**The result under comment.** A vapour of tetramers $X_4$ and dimers $X_2$ reacts by $X_4 \rightleftharpoons 2X_2$. At total pressure $P$ and equilibrium constant $K$, both in bar, the dissociated fraction is

$$a=\sqrt{\frac{K}{K+4P}},$$

and the two partial pressures are equal at $P/K=2$. The comments below supply the premises and the steps, in the order in which they are needed.

**1. On "a vapour of tetramers and dimers": the premises.** The gas is an ideal mixture of $X_4$ and $X_2$, with no other species and no condensed phase. The number of $X$ atoms is fixed, the temperature $T$ and total pressure $P$ are held constant, and the reaction has reached equilibrium. Comments 8 and 9 change one of these conditions each.

**2. On "K in bar": where the unit comes from.** In an ideal mixture each species has the chemical potential

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ},\qquad p^\circ=1\ \text{bar}.$$

Let $\Delta G^\circ=2\mu_2^\circ-\mu_4^\circ$, where the indices 2 and 4 denote dimer and tetramer. The thermodynamic constant $K^\circ=\exp(-\Delta G^\circ/RT)$ is a pure number. The constant used here is $K=K^\circ p^\circ$. It has the unit of pressure because two molecules form from one. Since $\mu_i^\circ$ depends on $T$ alone, $K$ does not change with $P$.

**3. On "dissociated fraction": a fraction of what?** Let $n_4$ and $n_2$ be the amounts present. If every atom were bound in tetramers, their amount would be

$$n_0=n_4+\tfrac12 n_2 .$$

This quantity is fixed by the atom count, whichever molecules were filled in at the start. The fraction $a$ is defined by $n_4=n_0(1-a)$. The atom count then gives $n_2=2n_0a$. Thus $a$ is the share of the *atoms* that sit in dimers. It differs from the share of the *molecules* that are dimers, because the total amount is

$$n_4+n_2=n_0(1+a).$$

In an ideal mixture the partial pressure is the mole fraction times $P$, so

$$p_2=\frac{2a}{1+a}P,\qquad p_4=\frac{1-a}{1+a}P .$$

Their sum is $P$, as it must be.

**4. On "at equilibrium": why one condition, and why a minimum.** At constant $T$ and $P$, equilibrium of the closed system is the minimum of its Gibbs energy $G$. For a small change $da$ the amounts change by $dn_4=-n_0\,da$ and $dn_2=2n_0\,da$. Therefore

$$\frac{dG}{da}=n_0(2\mu_2-\mu_4)=n_0RT\ln\frac{Q}{K},\qquad Q=\frac{p_2^2}{p_4}.$$

The second equality follows by inserting the chemical potentials: the logarithms combine to $\ln[p_2^2/(p_4p^\circ)]$, and $\Delta G^\circ=-RT\ln(K/p^\circ)$ cancels $p^\circ$.

Now insert the partial pressures of comment 3:

$$Q=\frac{4a^2P^2}{(1+a)^2}\cdot\frac{1+a}{(1-a)P}=\frac{4a^2P}{(1+a)(1-a)}=\frac{4a^2P}{1-a^2}.$$

One factor $1+a$ and one factor $P$ cancel. The factor 4 is the square of the 2 in $n_2=2n_0a$. The derivative

$$\frac{dQ}{da}=\frac{8aP}{(1-a^2)^2}$$

is positive for $0<a<1$, and $Q$ runs from zero to infinity on this interval. Hence $Q=K$ holds at one value of $a$. Below it $G$ falls with $a$, and above it $G$ rises, so the point is the minimum sought.

**5. On "the square root": the algebra and the sign.** The equilibrium condition is

$$K=\frac{4a^2P}{1-a^2}.$$

Since $a<1$, multiplication by $1-a^2$ is allowed:

$$K-Ka^2=4a^2P,\qquad K=(K+4P)\,a^2,\qquad a^2=\frac{K}{K+4P}.$$

The negative root would make $n_2$ negative, so the positive root is taken. It lies between 0 and 1 for all positive $K$ and $P$. This proves the first part of the result.

**6. On "equal partial pressures": a third, not a half.** Set $p_2=p_4=p$. The equilibrium condition becomes $K=p^2/p=p$, and the total pressure is $P=2p$, so that $P/K=2$. This proves the second part.

The converse also holds. Inserting $P/K=2$ in the formula gives

$$a=\sqrt{\frac{1}{1+4P/K}}=\sqrt{\frac19}=\frac13,$$

and then $p_2/p_4=2a/(1-a)=1$. Equal partial pressures therefore mean that one third of the atoms are in dimers. With equal numbers of both molecules, each dimer carries two atoms and each tetramer four, which gives the same third.

Equal numbers of *atoms* in the two species is a different condition, $a=\tfrac12$. From $K/(K+4P)=\tfrac14$ it follows that this occurs at $P/K=\tfrac34$.

The ratio $2a/(1-a)$ rises with $a$, while $a$ falls as $P$ rises at fixed $K$. Dimers are thus the more numerous molecules below $P/K=2$, and tetramers above it.

The dimer's share of the total pressure, $p_2/P$, is compared with the tetramer's, $p_4/P$, as a function of $P/K$ for the vapour without carrier gas; the dissociated fraction $a$ is drawn as well. The two shares cross at $P/K=2$, where each is one half while $a$ is only one third. The curve of $a$ lies below that of $p_2/P$ throughout, since a dimer counts as a full molecule but holds only half as many atoms as a tetramer.

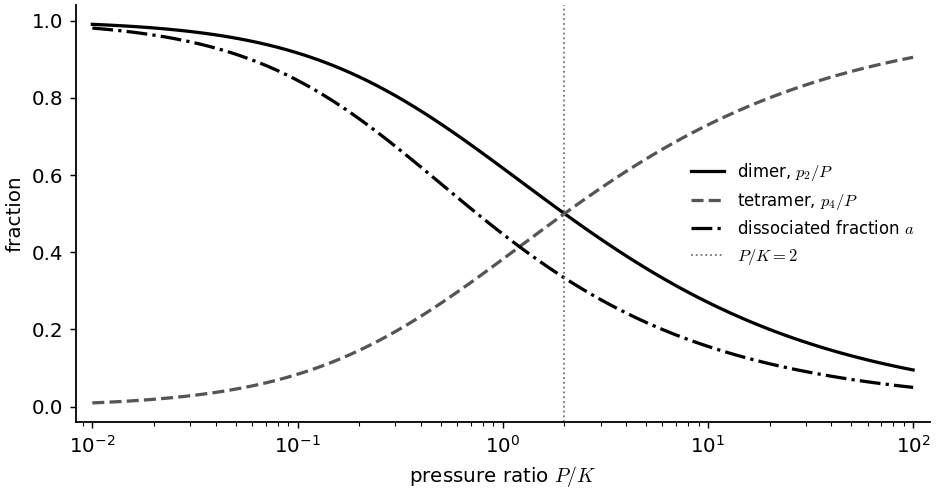

**7. On "the partial pressures": formulas without $a$.** The partial pressures can also be written without $a$. Substitute $p_4=P-p_2$ in $p_2^2=Kp_4$:

$$p_2^2+Kp_2-KP=0,\qquad p_2=\frac K2\left(\sqrt{1+\frac{4P}{K}}-1\right).$$

The other root is negative. The agreement with comment 3 can be seen from $1/a=\sqrt{1+4P/K}$, which turns the last expression into $p_2=K(1-a)/(2a)$. The same result follows from $p_2=2aP/(1+a)$ when $P=K(1-a^2)/(4a^2)$ is inserted.

The response of $a$ to pressure follows from $\ln a=\tfrac12\ln K-\tfrac12\ln(K+4P)$:

$$\frac{d\ln a}{d\ln P}=-\frac{2P}{K+4P}=-\frac{1-a^2}{2}.$$

On a plot of $\ln a$ against $\ln P$ the slope therefore goes from 0 at low pressure to $-\tfrac12$ at high pressure. The high-pressure limiting form is

$$a_\infty=\frac12\sqrt{\frac KP},\qquad \frac{a_\infty}{a}=\sqrt{1+\frac{K}{4P}} .$$

The ratio shows that the limiting form overstates $a$, and by what factor.

**8. On "total pressure": a sealed vessel.** At fixed volume $V$ the pressure changes as the reaction proceeds. The condition $2\mu_2=\mu_4$ still holds, now as the minimum of the Helmholtz energy at constant $T$ and $V$. The formula for $a$ therefore remains true if $P$ is the *final* equilibrium pressure. Let $P_0=n_0RT/V$ be the pressure that undissociated vapour would have. Then $P=(1+a)P_0$, and one factor $1+a$ cancels:

$$K=\frac{4a^2(1+a)P_0}{(1+a)(1-a)}=\frac{4a^2P_0}{1-a}.$$

The positive root of $4P_0a^2+Ka-K=0$ is

$$a=\frac{-K+\sqrt{K^2+16KP_0}}{8P_0}.$$

Using $P_0$ in place of $P$ in the constant-pressure formula would omit the factor $1+a$.

**9. On "total pressure": a carrier gas.** Add an ideal, unreactive carrier in the amount $rn_0$, and hold the pressure of the whole mixture at $P_t$. The total amount is now $n_0(1+a+r)$, so

$$K=\frac{p_2^2}{p_4}=\frac{4a^2P_t}{(1-a)(1+a+r)} .$$

Clearing the denominator gives

$$(K+4P_t)a^2+Kra-K(1+r)=0,$$

with the positive root

$$a=\frac{-Kr+\sqrt{K^2r^2+4(1+r)K(K+4P_t)}}{2(K+4P_t)}.$$

For $r=0$ this is the formula of comment 5. At fixed $P_t$, the expression for $K$ falls with $r$ and rises with $a$. Since $K$ is constant, added carrier must increase $a$.

The original formula can also be kept with carrier present, provided that $P$ denotes $p_2+p_4$ and not $P_t$. The derivation in comments 3 to 5 then applies to the reactive part of the mixture. Likewise, equal partial pressures occur at $(p_2+p_4)/K=2$.

**10. On "K at the working temperature": an illustration.** Take a model $\mathrm{P_4}$ vapour at 1100 K and a total pressure of 0.1 bar, without carrier. For $\mathrm{P_4}\rightleftharpoons2\mathrm{P_2}$ at this temperature, the model has an assumed standard reaction enthalpy $\Delta H^\circ$ of 220 kJ/mol and an assumed standard reaction entropy $\Delta S^\circ$ of 150 J/(mol K). The numbers that follow belong to this model.

The standard Gibbs energy of reaction is $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$, which is 55 kJ/mol. Comment 2 then gives

$$K=p^\circ\exp\left(-\frac{\Delta G^\circ}{RT}\right),$$

that is, 0.00245 bar. Inserting this and $P$ in the square-root formula gives a dissociated fraction $a$ of 0.0779. The partial pressures from comment 3 are

- dimer $\mathrm{P_2}$: 0.0145 bar;
- tetramer $\mathrm{P_4}$: 0.0855 bar.

Dimers make up 14.5 % of the molecules but hold 7.79 % of the atoms. The partial pressures would be equal at a total pressure of twice $K$, which is 0.00489 bar. The chosen pressure lies above this value, so tetramers are the more numerous molecules in the model vapour.